\section*{Solution key: depolarisation factors of spheroids}

\textbf{Question.} A uniformly polarised spheroid stands in vacuum. (a) Show that its own field inside is uniform and find the depolarisation factors as angular integrals. (b) Evaluate the axial factor for a prolate and an oblate spheroid. (c) Find the limits for a needle, a near-sphere and a disc. (d) Apply the result to a platelet of hexagonal boron nitride (hBN) with a thickness-to-diameter ratio of 0.01.

\subsection*{Premises and conventions}

SI units are used, and fields are macroscopic and static. The body fills the region $\sum_i x_i^2/s_i^2\le 1$ with semi-axes $s_x=s_y=s_\perp$ and $s_z$, so $z$ is the rotation axis. The polarisation $\mathbf P$ is uniform. The depolarisation factors $L_i$ are defined by the field $\mathbf E_P$ that the polarisation produces inside the body:
\begin{equation}
E_{P,i}=-\frac{L_iP_i}{\varepsilon_0}.
\label{def}
\end{equation}
An $L$ without index denotes the axial factor $L_z$.

\subsection*{Part (a): uniform field and angular integral}

\textbf{Step 1: reduction to a charged body.} Adding the potentials of the dipoles $\mathbf P\,dV'$ gives
\begin{equation}
\varphi_P(\mathbf r)=\frac{1}{4\pi\varepsilon_0}\int \frac{\mathbf P\cdot(\mathbf r-\mathbf r')}{|\mathbf r-\mathbf r'|^3}\,dV'
=\frac{\mathbf P\cdot\mathbf E_\rho(\mathbf r)}{\rho},
\label{phi}
\end{equation}
where $\mathbf E_\rho$ is the Coulomb field of the same body filled with a uniform charge density $\rho$. The second equality holds because $\mathbf P$ is constant and can be taken out of the integral.

\textbf{Step 2: field of the charged body.} Let $\mathbf r$ be an interior point, and write $\mathbf r'=\mathbf r+R\,\mathbf u$ with a unit vector $\mathbf u$. Then $dV'=R^2\,dR\,d\Omega$, and the factor $R^2$ cancels the inverse-square law. The integral over $R$ gives the distance $R_s(\mathbf u)$ from $\mathbf r$ to the surface:
\begin{equation}
\mathbf E_\rho=-\frac{\rho}{4\pi\varepsilon_0}\int \mathbf u\,R_s(\mathbf u)\,d\Omega .
\label{cone}
\end{equation}
Inserting $\mathbf r+R_s\mathbf u$ into the equation of the surface gives $AR_s^2+2BR_s+C=0$, with
\begin{equation}
A=\sum_i\frac{u_i^2}{s_i^2},\qquad B=\sum_i\frac{x_iu_i}{s_i^2},\qquad C=\sum_i\frac{x_i^2}{s_i^2}-1 .
\end{equation}
Since $A>0$ and $C<0$, there is one positive root,
\begin{equation}
R_s=\frac{-B+\sqrt{B^2-AC}}{A}.
\label{rootR}
\end{equation}
Under $\mathbf u\to-\mathbf u$ the quantities $A$, $B^2$ and $C$ are unchanged. The square-root term, multiplied by $\mathbf u$, is therefore odd and integrates to zero. What remains is
\begin{equation}
E_{\rho,i}=\frac{\rho}{4\pi\varepsilon_0}\sum_j\frac{x_j}{s_j^2}\int\frac{u_iu_j}{A}\,d\Omega .
\end{equation}
The terms with $i\ne j$ vanish, because they change sign under $u_i\to-u_i$ while $A$ does not. Hence
\begin{equation}
E_{\rho,i}=\frac{\rho}{\varepsilon_0}L_ix_i,\qquad
L_i=\frac1{4\pi}\int\frac{u_i^2/s_i^2}{\sum_j u_j^2/s_j^2}\,d\Omega .
\label{Li}
\end{equation}

\textbf{Step 3: field of the polarised body.} Equations \eqref{phi} and \eqref{Li} give $\varphi_P=\sum_iL_iP_ix_i/\varepsilon_0$ inside. Its negative gradient is \eqref{def}, so the field is uniform and the $L_i$ of \eqref{Li} are the depolarisation factors. Adding the three integrands in \eqref{Li} gives 1, and $L_x=L_y$ by rotational symmetry. Therefore
\begin{equation}
L_x+L_y+L_z=1,\qquad L_x=L_y=\frac{1-L}{2}.
\label{sum}
\end{equation}

\textbf{Step 4: axial factor.} Put $u_z=\mu$ and $u_x^2+u_y^2=1-\mu^2$. The azimuthal integral gives $2\pi$, and the integrand is even in $\mu$. With $q=s_z/s_\perp$,
\begin{equation}
L=\int_0^1\frac{\mu^2\,d\mu}{\mu^2+q^2(1-\mu^2)} .
\label{Lq}
\end{equation}

\subsection*{Part (b): closed forms}

\textbf{Prolate spheroid.} Let $s_z=a$ and $s_\perp=b<a$, with eccentricity $e=\sqrt{1-b^2/a^2}$. Then $q^2=1/(1-e^2)$. Multiplying numerator and denominator of \eqref{Lq} by $1-e^2$ turns the denominator into $1-e^2\mu^2$:
\begin{equation}
L=(1-e^2)\int_0^1\frac{\mu^2\,d\mu}{1-e^2\mu^2}
=\frac{1-e^2}{e^2}\int_0^1\left[\frac{1}{1-e^2\mu^2}-1\right]d\mu .
\label{proint}
\end{equation}
An antiderivative of $1/(1-e^2\mu^2)$ is $\frac{1}{2e}\ln\frac{1+e\mu}{1-e\mu}$, so
\begin{equation}
L_{\rm prolate}=\frac{1-e^2}{e^2}\left[\frac1{2e}\ln\frac{1+e}{1-e}-1\right].
\label{pro}
\end{equation}

\textbf{Oblate spheroid.} Let $s_\perp=a$ and $s_z=c<a$, with $e=\sqrt{1-c^2/a^2}$. Then $q^2=1-e^2$, and
\begin{equation}
L=\int_0^1\frac{\mu^2\,d\mu}{1-e^2+e^2\mu^2}
=\frac1{e^2}\int_0^1\left[1-\frac{1-e^2}{1-e^2+e^2\mu^2}\right]d\mu .
\label{oblint}
\end{equation}
The second term integrates to an arctangent:
\begin{equation}
\int_0^1\frac{(1-e^2)\,d\mu}{1-e^2+e^2\mu^2}
=\frac{\sqrt{1-e^2}}{e}\arctan\frac{e}{\sqrt{1-e^2}} .
\end{equation}
The angle whose sine is $e$ has cosine $\sqrt{1-e^2}$, so the arctangent equals $\arcsin e$. Hence
\begin{equation}
L_{\rm oblate}=\frac1{e^2}\left[1-\frac{\sqrt{1-e^2}}{e}\arcsin e\right].
\label{obl}
\end{equation}
Both formulas give the factor along the rotation axis: the long axis in \eqref{pro}, the short axis in \eqref{obl}. The transverse factors follow from \eqref{sum}.

\subsection*{Part (c): limits}

\textbf{Needle.} Let $\beta=b/a\to0$, so that $1-e^2=\beta^2$. From $(1+e)/(1-e)=(1+e)^2/\beta^2$,
\begin{equation}
\frac1{2e}\ln\frac{1+e}{1-e}=\frac1e\ln\frac{1+e}{\beta}
=\ln\frac2\beta+O\!\left(\beta^2\ln\frac1\beta\right),
\end{equation}
because $e=1+O(\beta^2)$. The prefactor in \eqref{pro} is $\beta^2/(1-\beta^2)=\beta^2+O(\beta^4)$. Therefore
\begin{equation}
L_{\rm prolate}=\left(\frac ba\right)^2\left[\ln\frac{2a}{b}-1\right]+O\!\left(\beta^4\ln\frac1\beta\right).
\end{equation}

\textbf{Near-sphere.} For $e\to0$ the integrands in \eqref{proint} and \eqref{oblint} can be expanded uniformly in $\mu$ and integrated term by term. The prolate case gives
\begin{equation}
L_{\rm prolate}=(1-e^2)\left(\frac13+\frac{e^2}5\right)+O(e^4)=\frac13-\frac{2e^2}{15}+O(e^4).
\end{equation}
For the oblate case, write the denominator as $1-e^2(1-\mu^2)$:
\begin{equation}
L_{\rm oblate}=\int_0^1\mu^2\left[1+e^2(1-\mu^2)\right]d\mu+O(e^4)=\frac13+\frac{2e^2}{15}+O(e^4).
\end{equation}
Both tend to the value $1/3$ of the sphere, from opposite sides.

\textbf{Disc.} Let $\delta=c/a\to0$, so that $\sqrt{1-e^2}=\delta$ and $\arcsin e=\arccos\delta=\pi/2-\delta+O(\delta^3)$. Equation \eqref{obl} becomes
\begin{equation}
L_{\rm oblate}=\frac{1}{1-\delta^2}\left[1-\frac{\delta\arccos\delta}{\sqrt{1-\delta^2}}\right]
=1-\frac{\pi\delta}2+2\delta^2+O(\delta^3).
\label{disc}
\end{equation}
One $\delta^2$ comes from the prefactor and one from the arccosine. To first order, $L_{\rm oblate}=1-\pi c/(2a)$.

The axial factor $L_z$ exceeds the transverse factor $L_x=L_y$ for oblate spheroids and falls below it for prolate ones, as the plot of both against the axis ratio $q=s_z/s_\perp$ shows. The curves cross at the sphere, $q=1$, where both factors equal $1/3$. Towards the disc $L_z$ rises towards 1 and the transverse factor falls towards 0; towards the needle $L_z$ falls towards 0 and the transverse factor rises towards $1/2$.

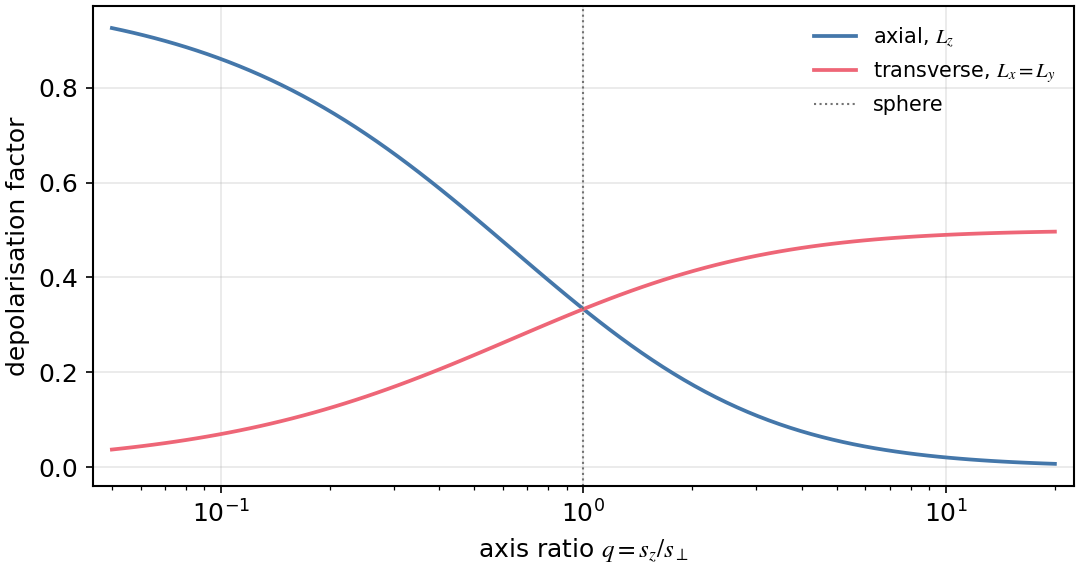

\subsection*{Part (d): the hBN platelet}

The platelet is modelled as an oblate spheroid in vacuum whose short axis is the platelet normal. Thickness $2c$ and diameter $2a$ give $\delta=c/a=0.01$ and $e=0.99995$. Equations \eqref{obl} and \eqref{sum} yield
\begin{equation}
L_z=0.98449,\qquad L_x=L_y=0.00776,
\end{equation}
while the first-order disc formula gives $L_z=0.98429$.

Let a uniform field $E_0$ be applied along the normal. The dielectric is taken as linear and homogeneous, with a positive permittivity tensor diagonal in the axes of the spheroid. Its relative permittivity along the normal is an assumed model value, $\varepsilon_z=4$. A uniform polarisation $P=\varepsilon_0(\varepsilon_z-1)E$ produces the uniform field \eqref{def}, so the constitutive relation holds at every interior point if
\begin{equation}
E=E_0-L_z(\varepsilon_z-1)E
\quad\Longrightarrow\quad
\frac{E}{E_0}=\frac1{1+L_z(\varepsilon_z-1)}=0.2529.
\end{equation}
By the uniqueness theorem of electrostatics for linear dielectrics, this is the field in the model platelet. In the limit $\delta\to0$, where $L_z\to1$, the ratio would be $1/\varepsilon_z=0.2500$. The finite aspect ratio thus raises the internal field of the model by 1.2\,\%.